Sextic centrifugal distortion constant of a diatomic rotor

The sextic constant H_e of a diatomic molecule is fixed by its rotational constant B_e, its harmonic wavenumber ω_e and its Dunham cubic coefficient a₁. With D_e the quartic distortion constant and α_e the vibration–rotation constant, the result to be derived is

  H_e = (16B_e⁵/ω_e⁴)(3 + a₁) = [2D_e/(3ω_e²)](12B_e² − α_eω_e).

1. Premises and conventions

P1. Two atoms of masses m₁ and m₂, with reduced mass μ = m₁m₂/(m₁ + m₂), move nonrelativistically in a single Born–Oppenheimer potential V(r). The potential depends on their distance r and not on the masses. The electronic state is ¹Σ, and no electronic angular momentum is coupled to the rotation.

P2. V(r) is analytic near a local minimum at r = r_e, and the zero of energy is V(r_e) = 0. The force constants are the derivatives fₙ = dⁿV/drⁿ at r_e, with f₁ = 0 and f₂ > 0. The cubic force constant is f₃.

P3. The levels considered are localised in this well. At fixed vibrational quantum number v they are treated as formal power series in two small parameters, ε and λ, defined in section 2.

All spectroscopic constants are wavenumbers, that is, energies divided by hc. With J the rotational quantum number and X = J(J + 1), the signs are fixed by writing the term value as

  T(v, J) = G(v) + B_v X − D_v X² + H_v X³ + L_v X⁴ + …,   (1)

  B_v = B_e − α_e(v + ½) + ….   (2)

Here G(v) is the term value at J = 0. The constants D_e, H_e and L_e are the contributions of lowest order in ε to D_v, H_v and L_v, and α_e is likewise taken at its lowest order. The two basic constants are defined by

  hcB_e = ħ²/(2μr_e²),   hcω_e = ħ√(f₂/μ).   (3)

In terms of the relative stretch ξ = (r − r_e)/r_e, the Dunham form of the potential is

  V = hca₀ w(ξ),   w(ξ) = ξ² + a₁ξ³ + a₂ξ⁴ + ….   (4)

Comparison with the Taylor series V = f₂r_e²ξ²/2 + f₃r_e³ξ³/6 + f₄r_e⁴ξ⁴/24 + … gives

  hca₀ = f₂r_e²/2,   a₁ = r_e f₃/(3f₂),   a₂ = r_e² f₄/(12f₂).   (5)

By (3), (hcω_e)²/(4hcB_e) = (ħ²f₂/μ)(μr_e²)/(2ħ²) = f₂r_e²/2, so that

  a₀ = ω_e²/(4B_e).   (6)

2. The radial equation in reduced form

The potential is central, so the wavefunction is a spherical harmonic times χ(r)/r. The squared angular momentum has the eigenvalue ħ²X, and χ obeys

  −(ħ²/2μ) d²χ/dr² + [V(r) + ħ²X/(2μr²)]χ = hcT χ.   (7)

The bracket is the effective potential, the sum of the bond energy and the centrifugal energy. Put r = r_e(1 + ξ). The kinetic operator becomes −hcB_e d²/dξ², and the centrifugal energy becomes hcB_e X/(1 + ξ)². Divide (7) by hca₀ and use B_e/a₀ = 4B_e²/ω_e², which follows from (6). With the definitions

  ε = B_e/ω_e,   λ = B_e X/a₀ = 4ε²X,   (8)

the equation reads

  −4ε² d²χ/dξ² + u(ξ, λ)χ = (T/a₀)χ,   (9)

  u(ξ, λ) = w(ξ) + λ/(1 + ξ)².   (10)

The parameter ε sets the weight of the radial kinetic energy, and λ sets the strength of the centrifugal term. In (9) they can be varied independently.

3. Why the minimum of the effective potential gives H_e

At λ = 0 the function u has ∂u/∂ξ = 0 and ∂²u/∂ξ² = 2 at ξ = 0. By the implicit function theorem there is, for small λ, a unique nearby stationary point ξ₀(λ), analytic in λ, with ξ₀(0) = 0. The curvature remains positive by continuity, so this point is a minimum. Define the value and half the curvature there:

  u₀(λ) = u(ξ₀, λ),   κ(λ) = ½ ∂²u/∂ξ² at ξ = ξ₀.   (11)

Near the minimum, u = u₀ + κ(ξ − ξ₀)² plus cubic and higher terms. Introduce a scaled coordinate y by ξ − ξ₀ = (2ε/√κ)^(1/2) y. The operator on the left of (9) becomes

  u₀ + 2ε√κ (−d²/dy² + y²) + terms in y³, y⁴, …,

where the term in yⁿ carries the factor ε^(n/2). The harmonic operator −d²/dy² + y² has the eigenvalues 2v + 1, so it contributes 4ε√κ (v + ½), with a level spacing of order ε.

Treat the other terms by Rayleigh–Schrödinger perturbation theory at fixed λ. The cubic term is odd in y and has no diagonal element. In second order it contributes a squared matrix element, of order ε³, divided by a spacing, of order ε, which is of order ε². The quartic term contributes at order ε² through its diagonal element, and all further contributions carry higher powers of ε. Multiplying by a₀ and using 4εa₀ = ω_e, we obtain

  T = a₀u₀(λ) + ω_e √κ(λ) (v + ½) + a₀ O(ε²).   (12)

The coefficient of each power of ε is built from derivatives of u at ξ₀ and from powers of κ, so it is a power series in λ. Since λ = 4ε²X, the first term of (12) contributes to the coefficient of Xⁿ at order a₀ε²ⁿ. The second term contributes at order a₀ε²ⁿ⁺¹, and the remainder at order a₀ε²ⁿ⁺² or higher. The lowest order of each rotational constant therefore comes from the minimum of the effective potential:

  a₀u₀(λ) = B_e X − D_e X² + H_e X³ + L_e X⁴ + ….   (13)

The first term of (12) does not contain v. The leading coefficient of (v + ½)X, which is −α_e, therefore comes from the second term.

4. Position of the minimum

Setting the derivative of (10) to zero balances the restoring force against the centrifugal force:

  2ξ₀ + 3a₁ξ₀² + 4a₂ξ₀³ + … = 2λ/(1 + ξ₀)³ = 2λ(1 − 3ξ₀ + 6ξ₀² − …).   (14)

Because ξ₀ is analytic and vanishes at λ = 0, write

  ξ₀ = b₁λ + b₂λ² + b₃λ³ + ….   (15)

Then ξ₀² = b₁²λ² + 2b₁b₂λ³ + … and ξ₀³ = b₁³λ³ + …. Insert these in (14) and equate the coefficients of equal powers of λ:

  order λ:   2b₁ = 2,
  order λ²:  2b₂ + 3a₁b₁² = −6b₁,
  order λ³:  2b₃ + 6a₁b₁b₂ + 4a₂b₁³ = −6b₂ + 12b₁².

Each equation contains one new unknown. The third gives b₃ = 6 − 2a₂ − 3(1 + a₁)b₂ once b₁ = 1 is inserted, and the solutions are

  b₁ = 1,   b₂ = −(3/2)(2 + a₁),   b₃ = 6 − 2a₂ + (9/2)(1 + a₁)(2 + a₁).   (16)

To first order, λ is thus the fractional lengthening of the bond by rotation.

5. Energy at the minimum

Insert (15), with b₁ = 1, in the three parts of u that reach order λ³ or lower:

  harmonic part:     ξ₀² = λ² + 2b₂λ³ + O(λ⁴),
  cubic part:        a₁ξ₀³ = a₁λ³ + O(λ⁴),
  centrifugal part:  λ(1 − 2ξ₀ + 3ξ₀² − …) = λ − 2λ² + (3 − 2b₂)λ³ + O(λ⁴).

The terms of w with a₂ and higher coefficients begin at λ⁴. At order λ², the stretch costs one unit of bond energy and releases two units of centrifugal energy. At order λ³, the terms in b₂ cancel. The sum is

  u₀ = λ − λ² + (3 + a₁)λ³ + O(λ⁴).   (17)

The number 3 comes from the term 3ξ₀² in the expansion of the centrifugal energy. The term a₁ is the cubic part of the bond energy, evaluated at the first-order stretch.

To return to wavenumbers, note that a₀λ = B_e X by (8), and that each further factor λ brings a factor 4B_e²X/ω_e²:

  a₀λ = B_e X,   a₀λ² = (4B_e³/ω_e²)X²,   a₀λ³ = (16B_e⁵/ω_e⁴)X³.

The linear term of (17) reproduces the B_e of (3). Comparison of the next two terms with (13) gives

  D_e = 4B_e³/ω_e²,   (18)

  H_e = (16B_e⁵/ω_e⁴)(3 + a₁).   (19)

This is the first form of the result. To display the cubic force constant, use (3), (5) and (8) to write λ = ħ²X/(μf₂r_e⁴) and 3 + a₁ = (9f₂ + r_e f₃)/(3f₂). Multiplying (3 + a₁)λ³ by hca₀ = f₂r_e²/2 and taking the coefficient of X³ gives

  hcH_e = ħ⁶(9f₂ + r_e f₃)/(6μ³f₂³r_e¹⁰).   (20)

6. A second route, and the next term

The total derivative of u₀ is du₀/dλ = ∂u/∂λ + (∂u/∂ξ)(dξ₀/dλ), evaluated at ξ₀. The second term vanishes at the minimum, so

  du₀/dλ = 1/(1 + ξ₀)².   (21)

Expand the right side as 1 − 2ξ₀ + 3ξ₀² − 4ξ₀³ + … and insert (15):

  du₀/dλ = 1 − 2λ + (3 − 2b₂)λ² + (6b₂ − 2b₃ − 4)λ³ + ….

By (16), the coefficient of λ² is 9 + 3a₁, and that of λ³ is −(52 + 36a₁ + 9a₁² − 4a₂). Integration from u₀(0) = 0 gives (3 + a₁) as the coefficient of λ³ in u₀, in agreement with (17). This route uses the value of b₂, whereas b₂ cancelled in section 5, so the agreement also checks the value of b₂ in (16).

The same integration gives the coefficient of λ⁴. With a₀λ⁴ = (64B_e⁷/ω_e⁶)X⁴, the octic constant is

  L_e = −(64B_e⁷/ω_e⁶)[13 + 9a₁ + (9/4)a₁² − a₂].   (22)

The quartic force constant thus first enters the series (13) at X⁴.

7. The vibration–rotation constant

Differentiate (10) twice and halve the result:

  κ = 1 + 3a₁ξ₀ + 6a₂ξ₀² + … + 3λ/(1 + ξ₀)⁴.

With ξ₀ = λ + O(λ²), this gives

  κ = 1 + 3(1 + a₁)λ + O(λ²),   √κ = 1 + (3/2)(1 + a₁)λ + O(λ²).   (23)

In the factor 1 + a₁, the 1 is due to the curvature of the centrifugal energy. The a₁ is due to the change of the bond curvature at the displaced minimum. Insert (23) and λ = 4B_e²X/ω_e² in the second term of (12):

  ω_e √κ (v + ½) = ω_e(v + ½) + (6B_e²/ω_e)(1 + a₁)(v + ½)X + ….

By (1) and (2), the coefficient of (v + ½)X is −α_e. Hence

  α_e = −(6B_e²/ω_e)(1 + a₁).   (24)

8. Elimination of a₁

Equation (24) gives α_eω_e = −6B_e²(1 + a₁), and therefore

  12B_e² − α_eω_e = 12B_e² + 6B_e²(1 + a₁) = 6B_e²(3 + a₁).

Solve for 3 + a₁ and substitute in (19):

  H_e = [8B_e³/(3ω_e⁴)](12B_e² − α_eω_e).

By (18), the prefactor equals 2D_e/(3ω_e²), so

  H_e = [2D_e/(3ω_e²)](12B_e² − α_eω_e).   (25)

This is the second form of the result. Relation (24) between a₁ and α_e is linear and invertible, so (19) and (25) are equivalent. Both hold under P1–P3 for the coefficient of X³ at lowest order in ε. By (12), the constant H_v of a given vibrational level is H_e plus terms of order a₀ε⁷ and higher.

9. Check on a solvable potential

Take the Kratzer potential, w = ξ²/(1 + ξ)² = ξ² − 2ξ³ + 3ξ⁴ − …, for which a₁ = −2 and a₂ = 3. Then

  u = (ξ² + λ)/(1 + ξ)²,   ∂u/∂ξ = 2(ξ − λ)/(1 + ξ)³.

The minimum lies at ξ₀ = λ, in agreement with (16), which gives b₂ = b₃ = 0. Its value is

  u₀ = λ/(1 + λ) = λ − λ² + λ³ − λ⁴ + ….

The coefficient of λ³ equals 3 + a₁ = 1, as (17) requires. The coefficient of λ⁴ agrees with (22), whose bracket is 13 − 18 + 9 − 3 = 1.

The same potential tests the quantum step (12). With z = 1 + ξ, the effective potential is u = 1 − 2/z + (1 + λ)/z². Equation (9) is then the radial Coulomb equation with a positive, generally non-integer, angular parameter ℓ defined by ℓ(ℓ + 1) = (1 + λ)/(4ε²). Its bound levels are T/a₀ = 1 − 1/[4ε²(v + ℓ + 1)²]. Since 2ε(ℓ + ½) = √(1 + λ + ε²), they can be written

  T/a₀ = 1 − 1/[√(1 + λ + ε²) + 2ε(v + ½)]².   (26)

Expansion in ε at fixed λ gives

  T/a₀ = λ/(1 + λ) + 4ε(v + ½)(1 + λ)^(−3/2) + O(ε²).

This has the form (12), with the u₀ just found and with √κ = 1 − (3/2)λ + …, which is (23) for a₁ = −2.

10. Consequences

(a) Sign. The prefactor in (19) is positive. Thus H_e is positive for a₁ > −3 and negative for a₁ < −3. It vanishes under any of the three equivalent conditions

  a₁ = −3,   r_e f₃ = −9f₂,   α_eω_e = 12B_e².

A harmonic bond, with a₁ = 0, has the nonzero value H_e = 48B_e⁵/ω_e⁴.

(b) Isotopes. By P1, the quantities r_e, f₂ and f₃ do not depend on the masses. Equation (20) then gives H_e ∝ μ⁻³, and the sign of H_e is the same for all isotopologues.

(c) Sensitivity. Equation (25) is linear in α_e. At fixed B_e and ω_e, and for a₁ ≠ −3, a change δα_e produces

  δH_e/H_e = −[α_eω_e/(12B_e² − α_eω_e)] δα_e/α_e = [(1 + a₁)/(3 + a₁)] δα_e/α_e.   (27)

The factor that multiplies the relative error of α_e grows without bound in magnitude as a₁ approaches −3.

11. Numerical illustration: an ionic model of a molecule in NaCl vapour

Assume that the molecule consists of two point charges +e and −e with an exponential (Born–Mayer) repulsion of range ρ:

  V(r) = −K/r + A exp(−r/ρ) + constant,   K = e²/(4πε₀),   (28)

where ε₀ is the vacuum permittivity. The assumed parameters are r_e = 2.4 Å and ρ = 0.32 Å, and all results below belong to this model. The masses of ²³Na and ³⁵Cl are given as 22.98977 amu and 34.96885 amu, so that μ = 13.871 amu.

The condition f₁ = 0 fixes A = (Kρ/r_e²) exp(r_e/ρ), and V(r_e) = 0 fixes the constant. With s = r_e/ρ, the potential becomes

  V = (K/r_e){ξ/(1 + ξ) + [exp(−sξ) − 1]/s}.   (29)

The terms linear in ξ cancel, and the expansion is

  V = (K/r_e)[(s − 2)ξ²/2 + (6 − s²)ξ³/6 + (s³ − 24)ξ⁴/24 + …].

The force constants are therefore f₂ = K(s − 2)/r_e³ and f₃ = K(6 − s²)/r_e⁴. Premise P2 is met for s > 2. From (5),

  a₁ = (6 − s²)/[3(s − 2)],   a₂ = (s³ − 24)/[12(s − 2)],   (30)

  3 + a₁ = −(s² − 9s + 12)/[3(s − 2)].   (31)

The quadratic in (31) has one root above 2, namely s* = (9 + √33)/2 = 7.372. Hence H_e is positive for 2 < s < s* and negative for s > s*. The assumed parameters give s = 7.50, which lies above s*. Equations (3), (8), (18), (24) and (30) give the following values:

  f₂ = 91.79 N/m
  f₃ = −3.494 × 10¹² N/m²
  a₁ = −3.0455
  a₂ = 6.028
  B_e = 0.21100 cm⁻¹
  ω_e = 335.14 cm⁻¹
  ε = 6.30 × 10⁻⁴
  D_e = 3.345 × 10⁻⁷ cm⁻¹
  α_e = 0.0016303 cm⁻¹

First form. The prefactor in (19) is 16B_e⁵/ω_e⁴ = 5.304 × 10⁻¹³ cm⁻¹. The harmonic contribution to H_e is three times this, 1.5912 × 10⁻¹² cm⁻¹, and the cubic contribution is −1.6153 × 10⁻¹² cm⁻¹. They nearly cancel, since 3 + a₁ = −0.0455, and leave

  H_e = −2.41 × 10⁻¹⁴ cm⁻¹.

The magnitude of H_e is 1.5 % of the harmonic contribution, and its sign is opposite.

Second form. The two terms in the bracket of (25) are 12B_e² = 0.53424 cm⁻² and α_eω_e = 0.54638 cm⁻². Their difference is −0.0121 cm⁻². Multiplication by 2D_e/(3ω_e²) = 1.986 × 10⁻¹² cm gives H_e = −2.41 × 10⁻¹⁴ cm⁻¹, the same value.

Effect of the cancellation. By (27), an error of 1 % in α_e changes H_e by 45 %. By (31), raising ρ by 1.7 % at fixed r_e, to r_e/s* = 0.3255 Å, makes H_e vanish.

Equation (19) splits H_e into a harmonic and a cubic contribution, which the figure shows against ρ at fixed r_e = 2.4 Å and μ = 13.871 amu, the cubic one with its sign reversed so that H_e is the difference of the two curves. Both grow as the repulsion softens, and they cross at ρ = 0.3255 Å, where a₁ = −3 and H_e turns from negative to positive. The assumed ρ = 0.32 Å lies just below this crossing, which is why H_e is so much smaller in magnitude than either contribution.

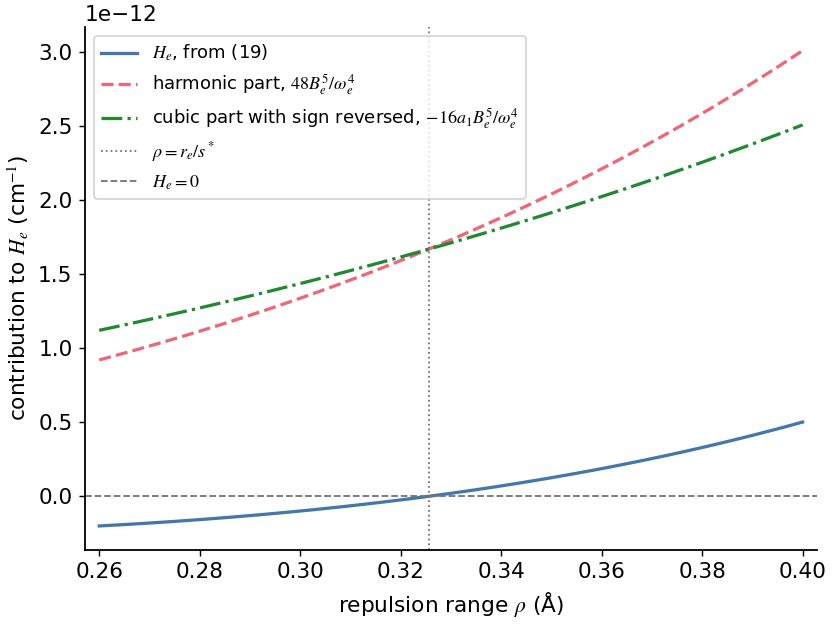

Direct minimisation. For J = 50, the expansion parameter is λ = 0.004043. Numerical minimisation of the effective potential, with the unexpanded V of (29), gives ξ₀ = 0.004069. Subtracting B_e X − D_e X² from the minimum value, expressed as a wavenumber, leaves −4.151 × 10⁻⁴ cm⁻¹. The series (13) gives for this remainder H_e X³ = −3.998 × 10⁻⁴ cm⁻¹, followed by L_e X⁴ = −1.53 × 10⁻⁵ cm⁻¹ from (22). Their sum, −4.151 × 10⁻⁴ cm⁻¹, agrees with the direct value to better than one part in a thousand.